# Relative-entropy law for the chain-length dependence of dissolution

## Statement

An oligomer has $n$ phenolic units. In the developer each unit is ionised with probability $a$, independently of the others. The chain counts as soluble when the number $K$ of ionised units satisfies $K\ge fn$, where $f$ is the critical ionised fraction. For $0<a<f<1$ the probability $P_n$ that the chain is soluble obeys

$$P_n\le e^{-nD},\qquad D=f\ln\frac{f}{a}+(1-f)\ln\frac{1-f}{1-a},$$

and the bound has the correct exponential rate:

$$\lim_{n\to\infty}\frac{\ln P_n}{n}=-D .$$

$D$ is the relative entropy of a two-state distribution with ionised fraction $f$ with respect to one with ionised fraction $a$. By Gibbs' inequality it is positive for $f\ne a$. Logarithms are natural, and $D$ is a pure number per repeat unit.

The asymptotic slope $-D$ is the limit of $\ln P_n/n$. It need not be the limit of the single-unit difference $\ln P_{n+1}-\ln P_n$, because the smallest sufficient number of ionised units, $\lceil fn\rceil$, is an integer. The model below shows both quantities.

## Smallest model: a dimer with $f=1/2$

The model system is a short phenolic oligomer blended into an EUV resist. The surrounding resist and the developer enter through $a$ and $f$ alone, and these are the same for all chain lengths. The critical fraction is assumed to be $f=1/2$. Write $b=1-a$, with $a<1/2$. Then

$$D=-\tfrac12\ln(4ab),\qquad e^{-2D}=4ab .$$

A dimer is soluble when at least one of its two units is ionised. Its four ionisation patterns group into three values of $K$:

| $K$ | Probability | Contribution to $P_2$ | Contribution to the bound |
|---|---|---|---|
| 0 | $b^2$ | $0$ | $ab$ |
| 1 | $2ab$ | $2ab$ | $2ab$ |
| 2 | $a^2$ | $a^2$ | $ab$ |

The last column is the probability multiplied by $(b/a)^{K-1}$. This weight is positive at $K=0$, equals 1 at the threshold $K=1$, and exceeds 1 at $K=2$. Each entry is therefore at least as large as the corresponding contribution to $P_2$. The sums are

$$P_2=a(2-a),\qquad e^{-2D}=4a(1-a),$$

$$e^{-2D}-P_2=a(2-3a)>0\quad\text{for } 0<a<\tfrac12 .$$

The dimer thus shows the inequality and the origin of its gap. The threshold state is counted correctly, the insoluble state is given a positive weight, and the doubly ionised state is given too large a weight.

## Adding units

The same count for the next two chains gives

$$P_3=a^2(3-2a),\qquad P_4=a^2(6-8a+3a^2).$$

The trimer and the tetramer both need two ionised units. Their difference is

$$P_4-P_3=3a^2(1-a)^2>0,$$

so the tetramer is more likely to be soluble than the trimer. The exponential law therefore does not make $P_n$ fall at every added unit.

For numbers, take an assumed ionisation probability $a=$ 0.2. The rate is then $D=$ 0.223. The table compares the probability with its bound.

| $n$ | $P_n$ | $e^{-nD}$ | $-\ln P_n/n$ |
|---|---|---|---|
| 1 | 0.200 | 0.800 | 1.61 |
| 2 | 0.360 | 0.640 | 0.511 |
| 3 | 0.104 | 0.512 | 0.754 |
| 4 | 0.181 | 0.410 | 0.428 |
| 20 | 0.00259 | 0.0115 | 0.298 |
| 100 | 2.14 × 10⁻¹¹ | 2.04 × 10⁻¹⁰ | 0.246 |

The bound requires every entry in the last column to be at least $D$. The general limit requires this column to approach $D$ as $n$ grows.

In a blend whose oligomers are dimers and tetramers, let $x$ be the number fraction of dimers among them. The soluble number fraction of the oligomers is

$$S=xP_2+(1-x)P_4 .$$

For an assumed $x=$ 0.5, this gives $S=$ 0.270. Dimers make up a fraction $xP_2/S=$ 0.666 of the soluble oligomers. The soluble part is richer in dimers than the blend because $P_2>P_4$ at the chosen $a$.

## Proof of the bound

Let $y>1$. The weight $y^{K-fn}$ is at least 1 when $K\ge fn$ and positive otherwise. Averaging it over the ionisation patterns therefore gives an upper bound on $P_n$. Since the units are independent, the average factorises:

$$P_n\le \left\langle y^{K-fn}\right\rangle=\left[(1-a+ay)\,y^{-f}\right]^n .$$

Setting the derivative of the logarithm of the bracket to zero gives

$$\frac{ay}{1-a+ay}=f,\qquad y_*=\frac{f(1-a)}{a(1-f)} .$$

The condition $a<f$ ensures $y_*>1$. As a function of $\ln y$, the logarithm of the bracket is convex, so $y_*$ gives its minimum. At this point $1-a+ay_*=(1-a)/(1-f)$, and

$$(1-a+ay_*)\,y_*^{-f}
=\left(\frac{a}{f}\right)^f\left(\frac{1-a}{1-f}\right)^{1-f}=e^{-D}.$$

This proves $P_n\le e^{-nD}$ for every positive integer $n$. For $f=1/2$ the optimal value is $y_*=b/a$, which is the weight used for the dimer.

## Proof of the asymptotic rate

The upper bound gives $\ln P_n/n\le-D$. A matching lower bound follows from one term of the binomial distribution. Put $k=\lceil fn\rceil$ and $q=k/n$, and take $n>1/(1-f)$, so that $k<n$. Write $D(q)$ for the relative entropy with $f$ replaced by $q$. Then

$$P_n\ge\binom nk a^k(1-a)^{n-k}
=\left[\binom nk q^k(1-q)^{n-k}\right]e^{-nD(q)} .$$

The bracket is the probability of $k$ successes in a binomial distribution with success probability $q=k/n$. For this distribution, the ratio of the term $j+1$ to the term $j$ is

$$\frac{(n-j)k}{(j+1)(n-k)} .$$

It is at least 1 precisely when $j+1\le k+k/n$. Because $0<k/n<1$ and $j$ is an integer, this means $j+1\le k$. The terms rise up to $k$ and fall beyond it, so the term $k$ is the largest. There are $n+1$ terms with sum 1, and the largest is at least $1/(n+1)$. Hence

$$-D(q)-\frac{\ln(n+1)}{n}\le\frac{\ln P_n}{n}\le-D .$$

Since $f\le q<f+1/n$, $q$ tends to $f$. Continuity gives $D(q)\to D$, and $\ln(n+1)/n\to0$. Both sides therefore tend to $-D$, which proves the limit.

## Closed asymptotics of the model and comparison

For $f=1/2$ and even length $n=2m$, separate the threshold term:

$$P_{2m}=t_m\Sigma_m,\qquad t_m=\binom{2m}{m}(ab)^m,$$

$$\Sigma_m=\sum_{j=0}^{m}\frac{(m!)^2}{(m+j)!\,(m-j)!}\left(\frac ab\right)^j .$$

Each factorial ratio lies between 0 and 1 and tends to 1 at fixed $j$. Since $a/b<1$, dominated convergence gives

$$\Sigma_m\to\frac1{1-a/b}=\frac{1-a}{1-2a}.$$

The threshold terms satisfy

$$\frac{t_{m+1}}{t_m}=\frac{2(2m+1)}{m+1}\,ab\to4ab=e^{-2D}.$$

Thus $P_{2m+2}/P_{2m}\to e^{-2D}$. Between successive even lengths, the slope per unit tends to $-D$.

The single-unit steps follow from $P_{2m}$. Going from $2m$ to $2m+1$ units raises the threshold from $m$ to $m+1$. A soluble chain becomes insoluble if it had exactly $m$ ionised units and the added unit is not ionised. No insoluble chain becomes soluble. Therefore

$$P_{2m+1}=P_{2m}-b\,t_m,\qquad
\frac{P_{2m+1}}{P_{2m}}=1-\frac{b}{\Sigma_m}\to2a .$$

Dividing the two-unit ratio by this one gives

$$\frac{P_{2m+2}}{P_{2m+1}}\to\frac{4ab}{2a}=2(1-a).$$

The differences of $\ln P_n$ consequently alternate between two limits, $\ln(2a)$ and $\ln[2(1-a)]$. At the chosen $a$ these are −0.916 and 0.470. Their mean is

$$\tfrac12\left\{\ln(2a)+\ln[2(1-a)]\right\}=\tfrac12\ln(4ab)=-D .$$

This resolves the difference between a local step and the asymptotic slope: the step alternates, while its average over one two-unit period tends to $-D$.

Stirling's formula gives $\binom{2m}{m}\sim4^m/\sqrt{\pi m}$. The even-length probability therefore has the closed asymptotic form

$$P_{2m}\sim\frac{1-a}{1-2a}\,\frac{e^{-2mD}}{\sqrt{\pi m}} .$$

Its logarithm is

$$\ln P_{2m}=-2mD-\tfrac12\ln(\pi m)+\ln\frac{1-a}{1-2a}+o(1).$$

The logarithmic term makes $P_{2m}/e^{-2mD}$ tend to zero, yet it vanishes after division by $2m$. The bound and the probability can thus differ by a growing factor while sharing the exponential rate $D$.

How can the probability of being soluble rise at every second added unit and still follow an exponential law? The plot shows the exact $P_n$ for chains of 2 to 20 units at $a=$ 0.2 and $f=1/2$, together with the bound $e^{-nD}$ and the asymptotic form for even lengths, drawn as a continuous curve. The points zigzag below the bound while falling overall, and those of even length draw closer to the asymptotic curve as the chain grows.

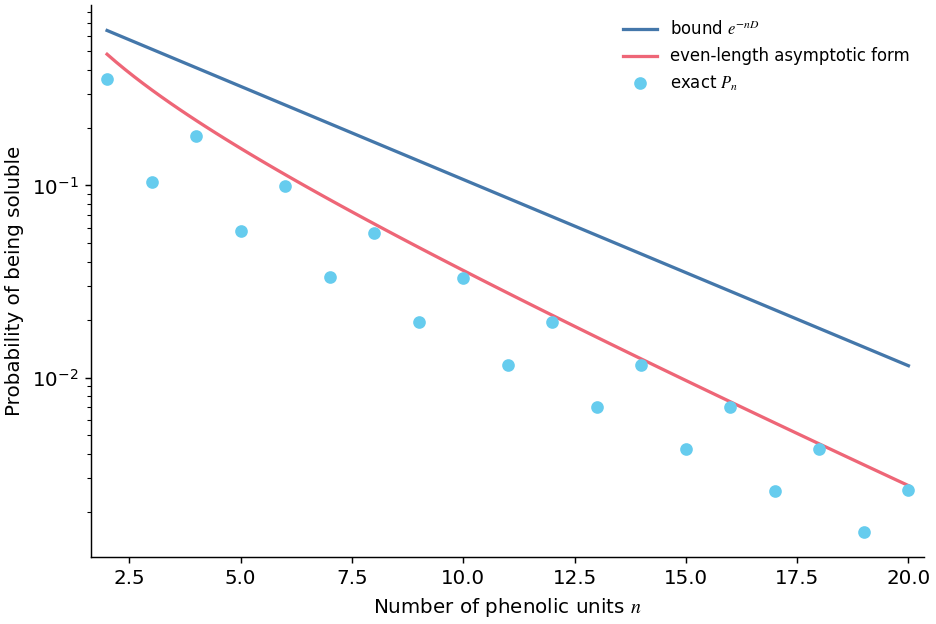

